# Racah energies of $d^2$ and the assumption of a spherical ion

**Student:** The two triplet terms of $d^2$ lie $15B$ apart, and $d^8$ has the same splitting. You want to apply that to V$^{3+}$ in Al$_2$O$_3$. Which premise should I attack?

**Lecturer:** Spherical symmetry. Let's derive the energies first and watch where it enters. Take two electrons in a $d$ shell with a common radial function, and leave out spin-orbit coupling. With Slater integrals $F^k$, set $F_0=F^0$, $F_2=F^2/7^2$ and $F_4=F^4/21^2$. The Coulomb integral between orbitals $m$ and $m'$ is

$$J_{mm'}=F_0+a_m a_{m'}F_2+b_m b_{m'}F_4,$$

where, for $m=2,1,0,-1,-2$, $a=(-2,1,2,1,-2)$ and $b=(1,-4,6,-4,1)$.

**Student:** And exchange?

**Lecturer:** Work at $M_S=0$. The two spins are opposite, so each determinant has the diagonal energy $J_{mm'}$, without exchange. The terms are $^1G,{}^3F,{}^1D,{}^3P,{}^1S$, and each supplies one state to every sector with $|M_L|\le L$. The trace over a sector is therefore the sum of the energies of all terms with $L\ge M_L$. Going down one step in $M_L$ adds one term, whose energy is the difference of successive traces.

| $M_L$ | Trace | New term | Its energy |
|---|---|---|---|
| 4 | $J_{22}$ | $^1G$ | $A+4B+2C$ |
| 3 | $2J_{21}$ | $^3F$ | $A-8B$ |
| 2 | $2J_{20}+J_{11}$ | $^1D$ | $A-3B+2C$ |
| 1 | $2J_{2,-1}+2J_{10}$ | $^3P$ | $A+7B$ |
| 0 | $2J_{2,-2}+2J_{1,-1}+J_{00}$ | $^1S$ | $A+14B+7C$ |

Here $A=F_0-49F_4$, $B=F_2-5F_4$ and $C=35F_4$. For example, $2J_{21}-J_{22}=F_0-8F_2-9F_4=A-8B$.

**Student:** I see no sphere in that table.

**Lecturer:** It's in the steps that led there. I gave all five orbitals the same radial function. I also gave them the same one-electron energy, so that energy shifts every term equally and I dropped it. And I used $L$ and $M_L$ to say which energies a trace contains. A crystal field breaks the last two steps even if the radial function stays common.

**Student:** Then break them. What replaces $15B$?

**Lecturer:** Put the ion in a cubic field with a fourfold axis along $z$. The $t_{2g}$ orbitals lie at $-\tfrac25\Delta$ and the $e_g$ orbitals at $+\tfrac35\Delta$, with $\Delta>0$, so the field has zero trace over the shell. I keep the radial function, and hence $B$, unchanged. In the $m$ basis the field operator $h$ acts as

$$h|0\rangle=\tfrac35\Delta|0\rangle,\quad h|{\pm1}\rangle=-\tfrac25\Delta|{\pm1}\rangle,\quad h|{\pm2}\rangle=\tfrac1{10}\Delta|{\pm2}\rangle+\tfrac12\Delta|{\mp2}\rangle.$$

It changes $M_L$ by $0$ or $\pm4$. Triplets have $|M_L|\le3$, so their $M_L=0$ sector stays closed. With both spins up it contains two determinants, $|2,-2\rangle$ and $|1,-1\rangle$.

**Student:** The last term in $h|{\pm2}\rangle$ should spoil that basis.

**Lecturer:** Pauli removes it. Acting on $|2,-2\rangle$, it would put both electrons into the same spin orbital. The field is thus diagonal, with energies $\tfrac15\Delta$ and $-\tfrac45\Delta$.

For the interaction, use $L^2=L_-L_+$, which holds at $M_L=0$ with $\hbar=1$. Raising the two determinants gives

$$L_+|2,-2\rangle=2|2,-1\rangle,\qquad L_+|1,-1\rangle=2|2,-1\rangle+\sqrt6\,|1,0\rangle.$$

The overlaps of these vectors are the matrix elements of $L^2$:

$$L^2=\begin{pmatrix}4&4\\4&10\end{pmatrix}.$$

Its eigenvalues are 12 for $^3F$ and 2 for $^3P$. The operator $A+10B-\tfrac32BL^2$ reproduces both triplet energies, so in this sector

$$H=A+\begin{pmatrix}4B+\tfrac15\Delta&-6B\\-6B&-5B-\tfrac45\Delta\end{pmatrix}.$$

The diagonal entries differ by $9B+\Delta$. The gap between the two eigenvalues is

$$G=\sqrt{(9B+\Delta)^2+(12B)^2}=\sqrt{(15B)^2+18B\Delta+\Delta^2}.$$

Both levels have the cubic label $^3T_1$. At $\Delta=0$ they belong to $^3F$ and $^3P$, and $G=15B$.

**Student:** So the first correction?

**Lecturer:** Expand at small $\Delta$:

$$G=15B+\tfrac35\Delta+\frac{8\Delta^2}{375B}+\dots$$

The first correction is $+\tfrac35\Delta$. The triplet splitting no longer depends on $B$ alone.

**Student:** You promised me V$^{3+}$ in Al$_2$O$_3$, not small $\Delta$.

**Lecturer:** Take a model $d^2$ ion for that setting, with a purely cubic field and two assumed parameters, $B=75$ meV and $\Delta=2.2$ eV. The numbers that follow belong to this model.

| Quantity | Energy (eV) |
|---|---|
| Spherical splitting $15B$ | 1.12 |
| First correction $\tfrac35\Delta$ | 1.32 |
| Their sum | 2.44 |
| Full gap $G$ | 3.01 |
| Full correction $G-15B$ | 1.89 |

**Student:** The correction is larger than the thing it corrects! Add the next term, then.

**Lecturer:** That doesn't rescue the expansion. Including the quadratic term gives 3.82 eV, which overshoots $G$. The expression under the root vanishes at $\Delta=B(-9\pm12i)$. Both points lie a distance $15B$ from the origin, so the series converges for $|\Delta|<15B$ and diverges for $|\Delta|>15B$. Our model has $\Delta>15B$.

**Student:** Then what should I expand in?

**Lecturer:** In $B/\Delta$. The same square root gives

$$G=\Delta+9B+\frac{72B^2}{\Delta}+\dots,$$

which converges for $15B<\Delta$. Its first two terms give 2.88 eV. The leading coefficient of $B$ is now 9, where the spherical ion had 15.

The full gap $G$ is compared here with the small-$\Delta$ expansion through its quadratic term and with the strong-field form $\Delta+9B$, as $\Delta$ varies at fixed $B=75$ meV. The first follows $G$ at small $\Delta$ and then climbs away above it, while the second closes in on $G$ from below as the field grows. The vertical line marks $\Delta=15B$, where convergence passes from one series to the other.

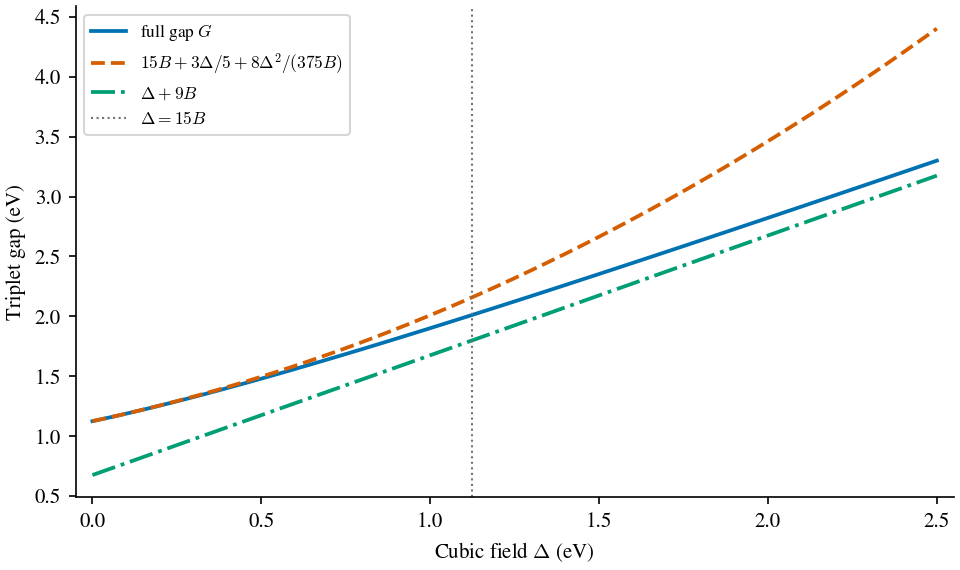

**Student:** Suppose I ignore all this and read $G$ as $15B$.

**Lecturer:** You'd infer $B=G/15=201$ meV from a model built with 75 meV. The field would be booked as electron repulsion.

**Student:** At least $d^8$ still has the same splitting. Two holes behave like two electrons.

**Lecturer:** For the interaction, yes: it is the same up to a constant, because a filled shell is spherical. For the field, no. A filled shell has zero field energy, so emptying two orbitals contributes minus their energies. The $d^8$ matrix therefore follows from $\Delta\to-\Delta$:

$$G_8=\sqrt{(15B)^2-18B\Delta+\Delta^2}=15B-\tfrac35\Delta+\dots$$

With the same $B$ and $\Delta$, the model gives $G_8=1.77$ eV, against 3.01 eV for $d^2$.

**Student:** So the equality of $d^2$ and $d^8$ was also a statement about the sphere.

**Lecturer:** Yes. The squares of the two gaps differ by $36B\Delta$. For nonzero $B$, that difference vanishes when $\Delta=0$ and at no other field strength.